# Wafer rotation and the symmetry of the overlay target

**On the sign $s$.** Let $u$ be a coordinate fixed to the wafer and $x$ a coordinate fixed to the measuring tool. They are related by $x=su$, with $s=+1$ at 0° and $s=-1$ after the wafer has been turned by 180° about the origin. The target consists of two line gratings, both periodic along $u$: a resist grating at $u_r$ and a via-layer grating at $u_v$. The overlay is $\mathrm{OV}=u_r-u_v$. The tool finds an apparent position for each grating in an image and reports the difference $M=x_r-x_v$ in its own frame. The rotation method starts from the reading model

$$M=s\,\mathrm{OV}+\mathrm{TIS},\tag{1}$$

where the tool-induced shift TIS is the same at both orientations. Solving the two equations for the two unknowns gives the estimates

$$\widehat{\mathrm{OV}}=\frac{M_0-M_{180}}{2},\qquad \widehat{\mathrm{TIS}}=\frac{M_0+M_{180}}{2}.\tag{2}$$

A reading converted to the wafer frame is $sM=\mathrm{OV}+s\,\mathrm{TIS}$, so for converted readings the sum and the difference exchange roles.

**On the noise.** Let the two readings carry independent errors of zero mean and standard deviation $\sigma$. Each enters (2) with a weight of magnitude $1/2$, so each estimate has variance $(\sigma^2+\sigma^2)/4$ and standard deviation $\sigma/\sqrt2$. The covariance of the two estimates is $(\sigma^2-\sigma^2)/4=0$. These statements describe the scatter about the mean. Whether the mean equals the overlay depends on (1).

**On the assumption inside (1).** Equation (1) treats each grating as a point that the rotation carries from $u$ to $-u$. The rotation also reverses the profile of each line, and the tool sees the same profile twice if that profile is mirror symmetric. This symmetry is the assumption examined here. It is kept for the resist grating and dropped for the via grating.

**On how an image becomes a position.** Take scalar, coherent light of wavelength $\lambda$ and unit intensity at normal incidence, with time factor $e^{-i\omega t}$. Each grating is treated as infinitely periodic and is imaged separately, with image coordinates referred to the wafer plane. The via grating, of pitch $p$, multiplies the incident field by

$$r(u)=\sum_n c_n\,e^{inq(u-u_v)},\qquad q=\frac{2\pi}{p}.$$

The numerical aperture satisfies $\lambda/p<\mathrm{NA}<2\lambda/p$, so the objective passes the orders $0$ and $\pm1$. It passes them without attenuation and gives the orders $\pm1$ the phases $\varphi\pm\chi$ relative to the zeroth. These phases are the same over the image field and at both orientations. The odd part $\chi$ is an asymmetry of the tool, such as coma. The even part $\varphi$ is taken to come from defocus. The first orders have the axial wavenumber $(2\pi/\lambda)\sqrt{1-\lambda^2/p^2}$, so imaging a plane at height $\zeta$ above the grating's top surface gives

$$\varphi=-\frac{2\pi\zeta}{\lambda}\left(1-\sqrt{1-\lambda^2/p^2}\right).\tag{3}$$

The tool defines the position of a grating as that extremum of the first harmonic of the intensity which lies nearest the nominal position. All displacements from the nominal position are taken to be smaller than $p/4$, so that this choice is unambiguous.

**On the step where the symmetry enters.** In the tool frame the grating is $r(sx)$. It is centred at $su_v$, and its order $+1$ has the coefficient $c_s$: the rotation exchanges $c_1$ and $c_{-1}$. Write $c_{\pm1}=S\pm A$ and $\xi=q(x-su_v)+\chi$. The image field is then

$$E=c_0+2e^{i\varphi}\left(S\cos\xi+isA\sin\xi\right).$$

The squared modulus of the second term contains a constant and a second harmonic. The first harmonic of $|E|^2$ therefore comes from the cross term with $c_0$:

$$I_1=4\left(P\cos\xi-sQ\sin\xi\right),\qquad P=\operatorname{Re}\!\left(c_0^*Se^{i\varphi}\right),\qquad Q=\operatorname{Im}\!\left(c_0^*Ae^{i\varphi}\right).\tag{4}$$

For $P\neq0$ put $\beta=\arctan(Q/P)$. Then $I_1$ is proportional to $\cos(\xi+s\beta)$, and its extremum at $\xi=-s\beta$ lies at

$$x_v=su_v+t_v-\frac{s\beta}{q},\qquad t_v=-\frac{\chi}{q}.\tag{5}$$

A profile that is mirror symmetric about $u_v$ has $c_1=c_{-1}$, hence $A=0$ and $\beta=0$. This is the step that uses the assumption. For the symmetric resist grating, imaged under the same premises, the same argument gives $x_r=su_r+t_r$. With a pitch of its own it samples the pupil at other points, so $t_r$ can differ from $t_v$. Subtracting the two positions gives (1), with $\mathrm{TIS}=t_r-t_v$.

**On what the rotation leaves behind.** With $\beta$ retained, the subtraction gives

$$M=s\,(\mathrm{OV}+w)+\mathrm{TIS},\qquad w=\frac{\beta}{q}=\frac{p}{2\pi}\arctan\frac{Q}{P}.\tag{6}$$

The wafer-induced shift $w$ carries the same factor $s$ as the overlay. The half-sum in (2) still returns TIS, and the half-difference returns $\mathrm{OV}+w$. A symmetric target with the true overlay $\mathrm{OV}+w$ would produce the same two readings, so no function of these two readings can separate $w$ from OV.

**On a model of the via grating.** Take tungsten-filled bars of width $p/2$ in a dielectric, with their tops recessed and tilted. An opaque film of uniform reflectivity covers the layer and copies its relief. The reflectivity is then a common factor that cancels in $Q/P$, and it is set to one. Define $u_v$ as the midpoint between the walls of a bar and put $y=u-u_v$. The depth of the surface is

$$h(y)=d+\frac{2\Delta}{p}\,y\quad\text{for } |y|<\frac p4,$$

and zero over the rest of the period. Here $d$ is the mean recess and $\Delta$ is the difference in depth between the two edges, positive when the side toward $+u$ is deeper. The relief is treated as a thin phase screen: a depth $h$ adds the path $2h$, so $r=e^{4\pi ih/\lambda}$. Define the two phases

$$\theta=\frac{4\pi d}{\lambda},\qquad \varepsilon=\frac{4\pi\Delta}{\lambda}.$$

Integrating $r\,e^{-inqy}/p$ over the bar and over the flat part of the period gives

$$c_0=\frac{1+ae^{i\theta}}{2},\qquad c_{\pm1}=\frac{\cos(\varepsilon/2)}{\pi\mp\varepsilon}\,e^{i\theta}-\frac1\pi,\qquad a=\frac{\sin(\varepsilon/2)}{\varepsilon/2}.$$

With the abbreviation $b=\cos(\varepsilon/2)/(1-\varepsilon^2/\pi^2)$, the symmetric and antisymmetric parts are $S=(be^{i\theta}-1)/\pi$ and $A=\varepsilon be^{i\theta}/\pi^2$. Inserting them in (4) gives

$$P=\frac{(ab-1)\cos\varphi+b\cos(\theta+\varphi)-a\cos(\theta-\varphi)}{2\pi},\qquad Q=\frac{\varepsilon b\left[\sin(\theta+\varphi)+a\sin\varphi\right]}{2\pi^2}.\tag{7}$$

**On the first correction.** Expand in $\varepsilon$ at fixed $\theta$ and $\varphi$. Both $a$ and $b$ equal $1+O(\varepsilon^2)$, so the leading terms are

$$P=-\frac{\sin\theta\,\sin\varphi}{\pi},\qquad Q=\frac{\varepsilon}{\pi^2}\cos\frac\theta2\,\sin\!\left(\frac\theta2+\varphi\right).$$

The expansion requires $\sin\theta\sin\varphi\neq0$. In particular, the untilted grating has no first harmonic at $\zeta=0$, and this target is measured out of focus. Using $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ and the addition theorem for the sine,

$$\frac QP=-\frac{\varepsilon}{2\pi}\left(\cot\frac\theta2+\cot\varphi\right).$$

Multiplication by $p/2\pi$ gives the first correction to the half-difference:

$$\boxed{\;\widehat{\mathrm{OV}}=\mathrm{OV}+w_1+O(\varepsilon^3),\qquad w_1=-K\left(\cot\frac{2\pi d}{\lambda}+\cot\varphi\right),\qquad K=\frac{p\,\Delta}{\pi\lambda}.\;}\tag{8}$$

The remainder is of third order because $P$ in (7) is even in $\varepsilon$ and $Q$ is odd, which makes $w$ odd. The tool asymmetry $\chi$ is absent from (7) and (8), so reducing $\chi$ to zero leaves the bias unchanged.

**On the meaning of the two terms.** The first term of $w_1$ is independent of focus. For a shallow recess, $2\pi d/\lambda\to0$, it tends to $-p\Delta/(2\pi^2d)$, which contains no optical quantity. The same length follows from the relief itself. The sine and cosine moments of $h(y)$ at the wavenumber $q$ are in the ratio $\Delta/(\pi d)$, so to first order the first harmonic of the relief is displaced by $p\Delta/(2\pi^2d)$ toward the deeper side. For $\Delta>0$ and $0<d<\lambda/4$ this term is negative, so it moves the apparent via position toward $+u$ and lowers the overlay estimate.

The second term is odd in the defocus. It cancels the first at $\varphi=-\theta/2$, which by (3) is the focus setting

$$\zeta_0=\frac{d}{1-\sqrt{1-\lambda^2/p^2}}.\tag{9}$$

This setting depends on the mean recess and is independent of the tilt.

**On the size of the correction.** The following parameters are assumed, and the results belong to this model target. The pitch is 2000 nm, the wavelength 600 nm and the numerical aperture 0.5, which meets the three-order condition. The bars have an assumed mean recess of 30 nm and an assumed edge-to-edge depth difference of 2 nm. The assumed reading noise is 0.3 nm. The phases are then $\theta$ = 0.628 rad and $\varepsilon$ = 0.0419 rad, and $K$ = 2.12 nm. The focus-independent term of (8) is −6.53 nm. The table gives the bias at four focus settings, together with the leading-order amplitude of the first harmonic in units of the incident intensity.

| $\zeta$ (nm) | $\varphi$ (rad) | Amplitude $4\lvert\sin\theta\sin\varphi\rvert/\pi$ | $w_1$ from (8) (nm) | $w$ from (6) and (7) (nm) |
|---|---|---|---|---|
| −2000 | 0.965 | 0.615 | -8.002 | -8.000 |
| −1000 | 0.482 | 0.347 | -10.584 | -10.578 |
| 1000 | −0.482 | 0.347 | -2.478 | -2.478 |
| 2000 | −0.965 | 0.615 | -5.060 | -5.060 |

At each setting the first correction reproduces the full shift to better than one percent. By (9) it vanishes at $\zeta_0$ = 651 nm.

The plot below shows the full shift $w$ from (6) and (7) at positive focus settings for $\Delta$ = 1, 2 and 4 nm, with $d$ = 30 nm, $p$ = 2000 nm and $\lambda$ = 600 nm held fixed. The bias scales almost in proportion to the tilt, and the first correction $w_1$, drawn for the largest tilt, follows it closely. All the curves change sign at practically the same setting $\zeta_0$, and as $\varphi$ nears $-\pi/2$ toward the right edge, each approaches its own focus-independent term.

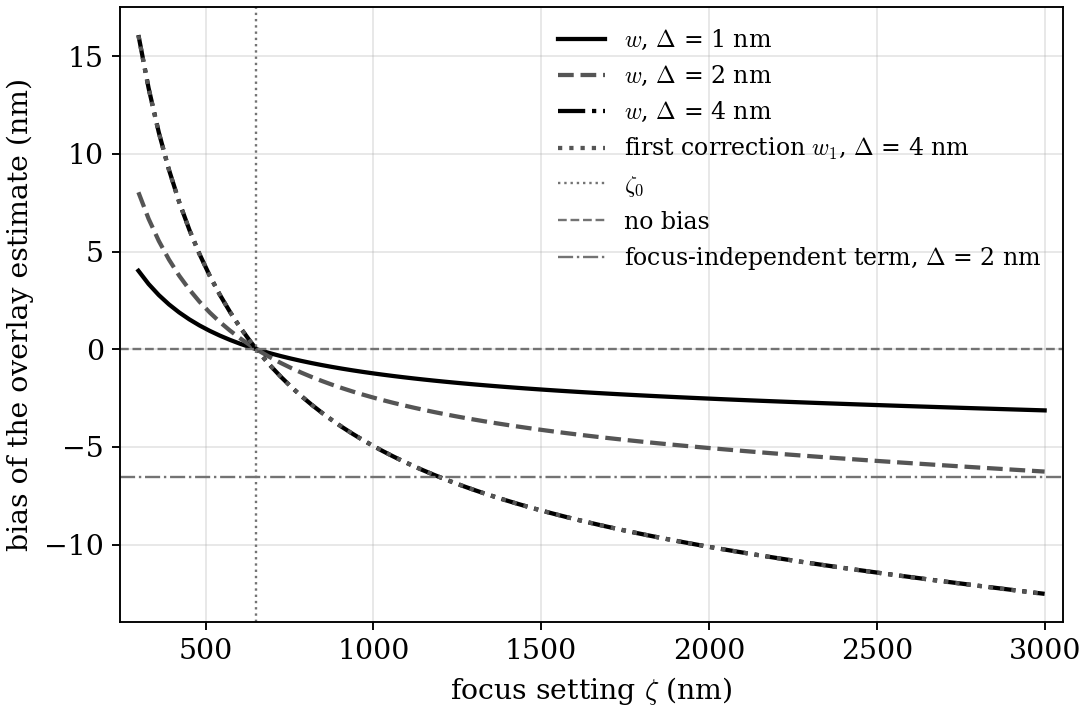

**On one pair of readings.** Take a true overlay of 5 nm and the focus setting −1000 nm. Assume $\chi$ = 0.01 rad for the via grating and $t_r$ = −1 nm for the resist grating, so that TIS is 2.18 nm. The noise-free readings are $M_0$ = -3.40 nm and $M_{180}$ = 7.76 nm. Their half-sum is 2.18 nm, equal to the tool-induced shift. Their half-difference is -5.58 nm, which has the opposite sign to the true overlay. The bias that remains is larger in magnitude than the shift that was removed.

The standard deviation of the estimate is 0.212 nm, and the magnitude of the bias is 49.9 times that value. Averaging $N$ independent pairs gives the root-mean-square error $\sqrt{w^2+\sigma^2/(2N)}$, which tends to $|w|$ as $N$ grows. By the linearity of (8), keeping the bias below the noise of one pair at this focus requires $|\Delta|$ below 0.040 nm.

**On what a second focus setting adds.** The overlay is independent of focus, while $w_1$ depends on it. Let $O_+$ and $O_-$ be the half-differences (2) obtained at the phases $+\varphi$ and $-\varphi$. To first order, (8) gives

$$\frac{O_++O_-}{2}=\mathrm{OV}-K\cot\frac\theta2,\qquad \frac{O_--O_+}{2}=K\cot\varphi.$$

For $\cot\varphi\neq0$ the second relation yields $K$, and hence the tilt, without knowledge of the recess. If $d$ is known as well, eliminating $K$ gives

$$\mathrm{OV}=\frac{1-g}{2}\,O_++\frac{1+g}{2}\,O_-,\qquad g=\tan\varphi\,\cot\frac\theta2.\tag{10}$$

With four independent readings of noise $\sigma$, each of $O_\pm$ has variance $\sigma^2/2$, and (10) has the standard deviation $(\sigma/2)\sqrt{1+g^2}$.

For the settings −1000 nm and 1000 nm, $g$ = 1.61. Applied to the full shifts in the table, (10) returns 4.998 nm for the true 5 nm, with a standard deviation of 0.284 nm. An error $\delta d$ in the recess used to compute $g$ changes the result, to first order, by $-2\pi K\,\delta d/[\lambda\sin^2(\theta/2)]$. In the model this amounts to 0.233 nm of overlay for each nanometre of error in the recess.

**On the range of validity.** Equation (6) holds for any periodic via profile with $P\neq0$, under scalar coherent imaging with three orders, a symmetric resist grating, and a pure phase pupil that is uniform over the field and unchanged between the readings. Equation (7) adds the thin phase screen of uniform reflectivity, with bars of width $p/2$ and a linear tilt. Equations (8) to (10) add the expansion to first order in $\varepsilon$, with $\sin\theta\sin\varphi\neq0$.